Dear colleague,

A density-functional energy of the Si--SiO$_2$ interface contains a term proportional to the oxide thickness when the oxide is strained to fit the silicon in the supercell but left unstrained in the bulk calculation that is subtracted from it. To second order in the biaxial strain $e$, an oxide of thickness $t$ adds $Me^2t$ per unit area, where $M=E/(1-\nu)$ for an isotropic oxide with Young's modulus $E$ and Poisson's ratio $\nu$. A periodic cell shares this energy between two interfaces, so the apparent energy of each rises by $Me^2t/2$. I shall derive this for you twice, once by minimising an elastic energy and once by adding up the work done along a reversible path, and then state what each route assumes.

\section*{The cell and its two references}

Take a supercell, periodic in three directions, that holds one slab of silicon, one slab of crystalline oxide and no vacuum. It has cross-section $A$ and two interfaces, which I take to be equivalent. All energies are ground-state energies with static nuclei, computed with one functional and converged in basis and Brillouin-zone sampling. The lateral dimensions are those of unstrained silicon, while the atomic positions and the third cell vector are relaxed. Tensile strain and tensile stress count as positive.

Let $z$ be the normal to the interface plane, a cube face of silicon, and let $x$ and $y$ be the cube axes of silicon in that plane. With silicon lattice constant $a_s$, the translations $a_s(1,1,0)$ and $a_s(-1,1,0)$ span a square of side $\sqrt2\,a_s$, turned so that its sides lie along the diagonals of the cube face. I model $\beta$-cristobalite as a cubic crystal of lattice constant $a_o$ and lay two of its cube edges along these translations. Both edges are then stretched by
\begin{equation}
e=\frac{\sqrt2\,a_s}{a_o}-1 .
\label{eq:misfit}
\end{equation}
The in-plane strain tensor is $e$ times the unit matrix, which a rotation about $z$ leaves unchanged. The rotation therefore enters through the value of $e$, and we may work in the cube axes of the oxide.

A cell with $n_{\rm Si}$ silicon atoms and an even number $n_{\rm O}$ of oxygen atoms is counted as $N=n_{\rm O}/2$ formula units of oxide and $N_s=n_{\rm Si}-N$ atoms of silicon. Let $U$ be its energy, $\mu_s$ the energy per atom of unstrained bulk silicon, and $\mu_0$ the energy per formula unit of unstrained bulk oxide. The apparent interface energy is
\begin{equation}
\gamma_{\rm app}=\frac{U-N_s\mu_s-N\mu_0}{2\mathit{A}}.
\label{eq:app}
\end{equation}
Now let $\mu(e)$ be the energy per formula unit of bulk oxide held at the in-plane strain $e$, with its atoms and its third cell vector relaxed. This identically strained reference defines
\begin{equation}
\gamma=\frac{U-N_s\mu_s-N\mu(e)}{2\mathit{A}}.
\label{eq:true}
\end{equation}

I define the oxide thickness as the unstrained oxide volume per unit area of the cell,
\begin{equation}
t=\frac{Nv_0}{A},
\label{eq:t}
\end{equation}
where $v_0$ is the unstrained volume of a formula unit. The silicon thickness $t_s$ is defined in the same way. At normal strain $\varepsilon_3$ the geometrical height of the oxide is $t(1+e)^2(1+\varepsilon_3)$, so using that height in place of $t$ changes $Me^2t$ at third order in the strains. Each route has to establish two things: the size of $\gamma_{\rm app}-\gamma$, and that $\gamma$ is the one that does not depend on $t$.

\section*{First route: minimising the elastic energy}

Treat each slab as an elastic continuum outside a layer of fixed width around each interface. Continue the bulk energy densities through these layers, so that they cover all $N$ formula units and all $N_s$ atoms, and collect the remainder in an excess $\Gamma$ per unit area of interface. This excess depends on the interface bonding and on $e$; by premise it is independent of the slab thicknesses and of the strains left free in the slab interiors. The energy of the cell is then
\begin{equation}
U=N_s\mu_s+N\mu_0+2\Gamma A+A\int_0^{t}w\,d\zeta+A\int_0^{t_s}w_s\,d\zeta .
\label{eq:functional}
\end{equation}
Here $w$ and $w_s$ are the elastic energies per unstrained volume of oxide and silicon, and $\zeta$ measures depth as unstrained volume per area.

For a cubic crystal, to second order in the strain,
\begin{equation}
\begin{split}
w={}&\tfrac12C_{11}(\varepsilon_1^2+\varepsilon_2^2+\varepsilon_3^2)
+C_{12}(\varepsilon_1\varepsilon_2+\varepsilon_2\varepsilon_3+\varepsilon_3\varepsilon_1)\\
&+\tfrac12C_{44}(\varepsilon_4^2+\varepsilon_5^2+\varepsilon_6^2).
\end{split}
\label{eq:w}
\end{equation}
The strains $\varepsilon_1$, $\varepsilon_2$, $\varepsilon_3$ lie along the cube axes, with axis 3 along $z$. The engineering shear $\varepsilon_6$ lies in the plane, and $\varepsilon_4$ and $\varepsilon_5$ tilt the normal. The stiffnesses include the relaxation of the atoms within the unit cell. I require a stable crystal, with $C_{11}-C_{12}>0$, $C_{11}+2C_{12}>0$ and $C_{44}>0$; the first two conditions imply $C_{11}>0$.

The lateral periodicity fixes $\varepsilon_1=\varepsilon_2=e$ and $\varepsilon_6=0$ at every depth. Because the third cell vector is free, $\varepsilon_3$, $\varepsilon_4$ and $\varepsilon_5$ may be any functions of depth. Inserting the fixed strains gives
\begin{equation}
w=(C_{11}+C_{12})e^2+2C_{12}e\,\varepsilon_3+\tfrac12C_{11}\varepsilon_3^2+\tfrac12C_{44}(\varepsilon_4^2+\varepsilon_5^2),
\label{eq:wfixed}
\end{equation}
and completing the square in $\varepsilon_3$ turns this into
\begin{equation}
w=Me^2+\tfrac12C_{11}\left(\varepsilon_3+\frac{2C_{12}}{C_{11}}e\right)^2+\tfrac12C_{44}(\varepsilon_4^2+\varepsilon_5^2),
\label{eq:square}
\end{equation}
with the biaxial modulus
\begin{equation}
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}} .
\label{eq:M}
\end{equation}
The stability conditions make $M$ positive, so stretching and compression both raise the energy.

The last two terms of Eq.~\eqref{eq:square} cannot be negative, and the integral of $w$ is least when they vanish at every depth. The oxide thus takes the uniform strain $\varepsilon_3=-2C_{12}e/C_{11}$, without shear, and has $w=Me^2$. The same argument applies to silicon with its own stiffnesses and zero misfit, and gives $w_s=0$. The minimum of Eq.~\eqref{eq:functional} is
\begin{equation}
U=N_s\mu_s+N\mu_0+2\Gamma A+A\,Me^2t .
\label{eq:Umin}
\end{equation}

Bulk oxide at the in-plane strain $e$ has the same energy density and the same free strains, so $\mu(e)=\mu_0+v_0Me^2$. By Eq.~\eqref{eq:t}, $N\mu(e)=N\mu_0+AMe^2t$. Substituting Eq.~\eqref{eq:Umin} into Eq.~\eqref{eq:true} cancels the elastic term and leaves $\gamma=\Gamma$, independent of $t$. Substituting it into Eq.~\eqref{eq:app} leaves the elastic term in place:
\begin{equation}
\gamma_{\rm app}=\gamma+\tfrac12Me^2t .
\label{eq:result}
\end{equation}

For an isotropic oxide the stiffnesses are
\begin{equation}
C_{11}=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)},\qquad C_{12}=\frac{E\nu}{(1+\nu)(1-2\nu)} .
\label{eq:iso}
\end{equation}
Hence $C_{11}-C_{12}=E/(1+\nu)$ and $C_{11}+2C_{12}=E/(1-2\nu)$, and Eq.~\eqref{eq:M} reduces to $M=E/(1-\nu)$.

\section*{Second route: the work of building the cell}

Begin instead with the two unstrained bulk crystals and build the supercell in three reversible steps: stretch the oxide, cut both crystals into slabs, and join the slabs. Energy is a function of state, so the total work equals $U-N_s\mu_s-N\mu_0$, the numerator of Eq.~\eqref{eq:app}.

For the first step take a rectangular periodic block of $N$ formula units, with edges $L_i=L_i^0(1+s_i)$ along the cube axes and unstrained volume $V_0=Nv_0$. Write its Kohn--Sham energy as $\mathcal E(L,q)$. The variables $q_k$ are the fractional coordinates of the nuclei and the independent parameters of the orbitals, which are expressed and normalised in fractional coordinates so that their orthonormality does not involve the $L_i$. In the relaxed ground state $\partial\mathcal E/\partial q_k=0$. The relaxed energy $U_b$ of the block therefore obeys
\begin{equation}
\frac{\partial U_b}{\partial L_i}=\frac{\partial\mathcal E}{\partial L_i}+\sum_k\frac{\partial\mathcal E}{\partial q_k}\frac{\partial q_k}{\partial L_i}=\frac{\partial\mathcal E}{\partial L_i}\equiv F_i ,
\label{eq:HF}
\end{equation}
which is the Hellmann--Feynman theorem for the force $F_i$ that holds edge $i$ at its length. Define the nominal stress $P_i=F_iL_i^0/V_0$, the force per unstrained area of the face on which it acts. A small change of the edges then takes the work
\begin{equation}
dU_b=\sum_iF_i\,dL_i=V_0\sum_iP_i\,ds_i .
\label{eq:dU}
\end{equation}

Let $s_1=s_2=s$ rise from $0$ to $e$, and let the third edge adjust so that $P_3=0$ throughout. That edge moves under zero force and takes no work. The two lateral directions are equivalent by premise, so $P_1=P_2=P(s)$, and the work of stretching is
\begin{equation}
W=V_0\int_0^e2P(s)\,ds .
\label{eq:W}
\end{equation}
The block ends in the state that defines $\mu(e)$, so $W=N[\mu(e)-\mu_0]$.

To find $P(s)$ at small strain, use the definitions of $E$ and $\nu$: a stress $P_i$ acting alone produces the strain $P_i/E$ along its own direction and $-\nu P_i/E$ across it. Superposing the two lateral stresses gives
\begin{equation}
s_1=\frac{P_1-\nu P_2}{E},\qquad s_2=\frac{P_2-\nu P_1}{E},\qquad s_3=-\frac{\nu(P_1+P_2)}{E}.
\label{eq:hooke}
\end{equation}
With $s_1=s_2=s$ these yield $P(s)=Es/(1-\nu)$ and $s_3=-2\nu s/(1-\nu)$. Since $V_0=At$, the work per unit area of the finished cell is
\begin{equation}
\frac WA=2t\int_0^e\frac{Es}{1-\nu}\,ds=\frac{E}{1-\nu}\,e^2t .
\label{eq:WA}
\end{equation}
The factor $\tfrac12$ from a force that grows linearly has cancelled against the two directions in which the oxide is pulled.

In the second step, cut the stretched oxide and the unstrained silicon into slabs at fixed lateral dimensions. This opens two faces on each slab and takes the work $2(f_o+f_s)A$, where $f_o$ and $f_s$ are the works per area of face. In the third step, bring the faces together and let the atoms settle into the interface structure, which returns the work $2bA$. The lateral forces do no work in either step, because the lateral edges do not move. I assume that the forces which do work here are set by the atoms within a fixed distance of the faces. For slabs thicker than twice that distance, $f_o$, $f_s$ and $b$ are then independent of thickness.

Adding the three steps gives
\begin{equation}
U-N_s\mu_s-N\mu_0=W+2(f_o+f_s-b)A.
\label{eq:cycle}
\end{equation}
Choosing the strained reference amounts to starting the path after the first step, which removes $W$ and gives $\gamma=f_o+f_s-b$, independent of $t$. Choosing the unstrained reference keeps $W$, and division by the area of the two interfaces gives
\begin{equation}
\gamma_{\rm app}=\gamma+\frac12\,\frac{E}{1-\nu}\,e^2t ,
\label{eq:result2}
\end{equation}
in agreement with Eq.~\eqref{eq:result}. To this order the slope $d\gamma_{\rm app}/dt$ also equals $eP(e)/2$, so the stress from one calculation on the strained bulk oxide gives you the bias without any elastic constant.

\section*{What each route assumes}

The first route assumes that the energy of the assembled cell is an integral of a local density plus a fixed interface excess. This requires neutral slabs without a macroscopic electric field, each thick enough to have an interior between its two interface layers. It also assumes the quadratic form of Eq.~\eqref{eq:w} from the outset, expanded about a stable, stress-free crystal. It needs no path between the unstrained and the strained state. The uniformity of the strain is one of its conclusions, since Eq.~\eqref{eq:square} shows that any other depth profile costs more energy.

The second route assumes a path: the block must stay homogeneous and rectangular, with equivalent lateral directions, and its relaxed ground state must vary differentiably from $s=0$ to $s=e$. It also assumes that cutting and joining act over a finite range and leave the slab interiors as they were. It needs no energy density inside the assembled cell, and it uses linear elasticity at the single point where $P(s)$ is evaluated. Without that evaluation, Eqs.~\eqref{eq:W} and \eqref{eq:cycle} give
\begin{equation}
\gamma_{\rm app}=\gamma+t\int_0^eP(s)\,ds .
\label{eq:finite}
\end{equation}
The linear growth with $t$ therefore survives at finite strain, while the coefficient $Me^2/2$ is its leading term. If $P=Ms+Ks^2$, with a nonlinear coefficient $K$, the stored energy per area is $(Me^2+\tfrac23Ke^3)t$, and the quadratic result requires $|2Ke/(3M)|\ll1$.

Neither route needs isotropy for this orientation. Pull a cubic crystal along one cube axis, with strain $\varepsilon_1$ and no transverse stress. Equation~\eqref{eq:w} gives $C_{12}\varepsilon_1+(C_{11}+C_{12})\varepsilon_2=0$ for the transverse strains $\varepsilon_2=\varepsilon_3$, and the axial stress is $C_{11}\varepsilon_1+2C_{12}\varepsilon_2$. The constants along the cube axes are thus
\begin{equation}
\nu=\frac{C_{12}}{C_{11}+C_{12}},\qquad E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .
\label{eq:cubic}
\end{equation}
With these values Eq.~\eqref{eq:hooke} holds for the cubic oxide, and $E/(1-\nu)$ equals the $M$ of Eq.~\eqref{eq:M}.

Both routes assume that the oxide stays coherent with the silicon, with the same $e$ and the same interface structure at every thickness. Both assign half of the stored energy to each interface; if the two interfaces differ, $\gamma$ is their mean. Both also take ``strained identically'' to include the relaxation along the normal. A reference stretched laterally but held at $\varepsilon_3=0$ has, by Eq.~\eqref{eq:wfixed}, the energy density $(C_{11}+C_{12})e^2$. Subtracting it removes too much and leaves the bias
\begin{equation}
\tfrac12\left(M-C_{11}-C_{12}\right)e^2t=-\frac{C_{12}^2}{C_{11}}\,e^2t ,
\label{eq:over}
\end{equation}
again linear in $t$, but with the opposite sign.

Finally, both routes assume that the height of the supercell is relaxed. Suppose that it exceeds its relaxed value by $\delta$, and treat the interface layers as adding no compliance of their own. The normal strains then depart from their relaxed values by $\eta$ in the oxide and $\eta_s$ in the silicon, with $t\eta+t_s\eta_s=\delta$ to leading order. By Eq.~\eqref{eq:square} the extra energy per area is $\tfrac12C_{11}t\eta^2+\tfrac12C_{11}^st_s\eta_s^2$, where $C_{11}^s$ belongs to silicon. It is least when the normal stresses are equal, $C_{11}\eta=C_{11}^s\eta_s$, and its value is then
\begin{equation}
\Delta=\frac{\delta^2}{2\,(t/C_{11}+t_s/C_{11}^s)} .
\label{eq:Delta}
\end{equation}
A cell whose height is fixed without allowing for the normal contraction of the oxide has $\delta=2C_{12}et/C_{11}$, so that
\begin{equation}
\Delta=\frac{2C_{12}^2e^2t/C_{11}}{1+C_{11}t_s/(C_{11}^st)} .
\label{eq:fixed}
\end{equation}
Each interface acquires a further $\Delta/2$, which is not proportional to $t$ at fixed $t_s$ and which the reference $\mu(e)$ does not remove.

\section*{The size of the bias in a model}

To give you a scale, I assume the lattice constants $a_s$ = 0.54 nm and $a_o$ = 0.74 nm, and an isotropic oxide with assumed $E$ = 70 GPa and $\nu$ = 0.2. The numbers that follow belong to this model, evaluated to second order in the strain. Equation~\eqref{eq:misfit} gives a tensile misfit of 3.20 percent. The biaxial modulus is 87.5 GPa, the lateral stress is 2.80 GPa, and the oxide contracts along the normal by 1.60 percent. The apparent energy of each interface rises by 0.0448 J/m$^2$ for every nanometre of oxide.

With $A=2a_s^2$, each oxide cube in the stack adds $a_o^3/A$ = 0.695 nm to $t$ and stores 0.227 eV. The table gives the bias per interface against the unstrained reference, for a relaxed cell height and for the fixed height of Eq.~\eqref{eq:fixed}. For the latter I take four silicon cubes, $t_s$ = 2.16 nm, and the compiled value $C_{11}^s$ = 165.64 GPa (Oses 2018).

\begin{center}
\begin{tabular}{cccc}
\hline
Oxide cubes & $t$ (nm) & $\tfrac12Me^2t$ (J/m$^2$) & $\tfrac12(Me^2t+\Delta)$ (J/m$^2$)\\
\hline
2 & 1.39 & 0.0622 & 0.0662 \\
4 & 2.78 & 0.124 & 0.135 \\
8 & 5.56 & 0.249 & 0.272 \\
\hline
\end{tabular}
\end{center}

The bias can reverse the order of two interface structures on the same oxide. Let their values of $\gamma$ differ by an assumed $\Delta\gamma$ = 0.05 J/m$^2$, and let the more favourable one be computed with the thicker oxide, both at relaxed cell height. By Eq.~\eqref{eq:result} it appears the less favourable once the difference in thickness exceeds $2\Delta\gamma/(Me^2)$ = 1.12 nm, which is less than two oxide cubes.

How does the bias compare with $\Delta\gamma$ for each choice of reference and cell height? The figure plots it against $t$ for the model oxide at $e$ = 3.20 percent: with the unstrained reference it grows linearly and passes $\Delta\gamma$ at $t$ = 1.12 nm, and fixing the cell height, with $t_s$ = 2.16 nm, adds a small term that bends the curve upward. At relaxed height the identically strained reference leaves no bias, while a reference held at $\varepsilon_3=0$ leaves the negative bias of Eq.~\eqref{eq:over}, whose magnitude stays below $\Delta\gamma$ over the range shown.

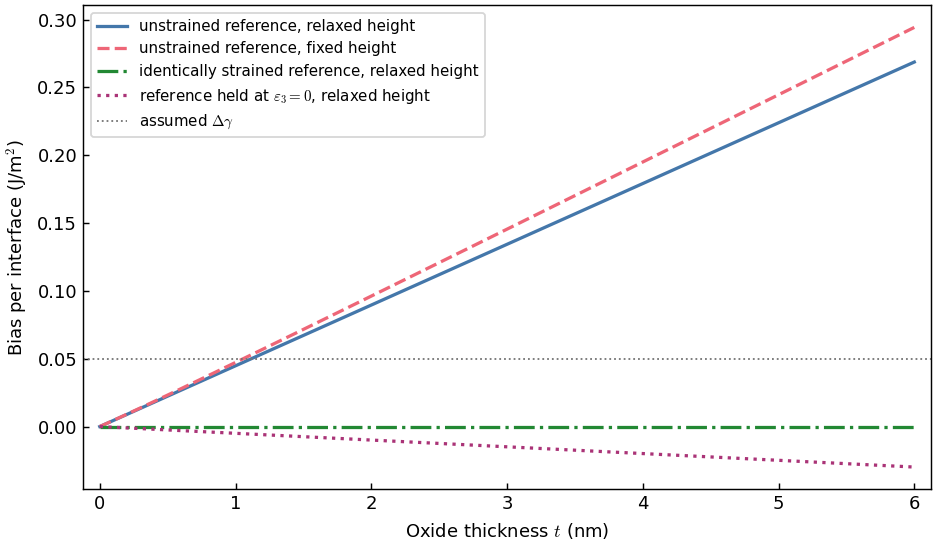

If you are given apparent energies of one interface structure at two thicknesses $t_1$ and $t_2$, both at relaxed cell height, you can eliminate the slope and recover
\begin{equation}
\gamma=\frac{t_2\,\gamma_{\rm app}(t_1)-t_1\,\gamma_{\rm app}(t_2)}{t_2-t_1} .
\label{eq:intercept}
\end{equation}
By Eq.~\eqref{eq:finite} this intercept needs neither $M$ nor the small-strain expansion, and it equals the interface energy obtained with the identically strained reference.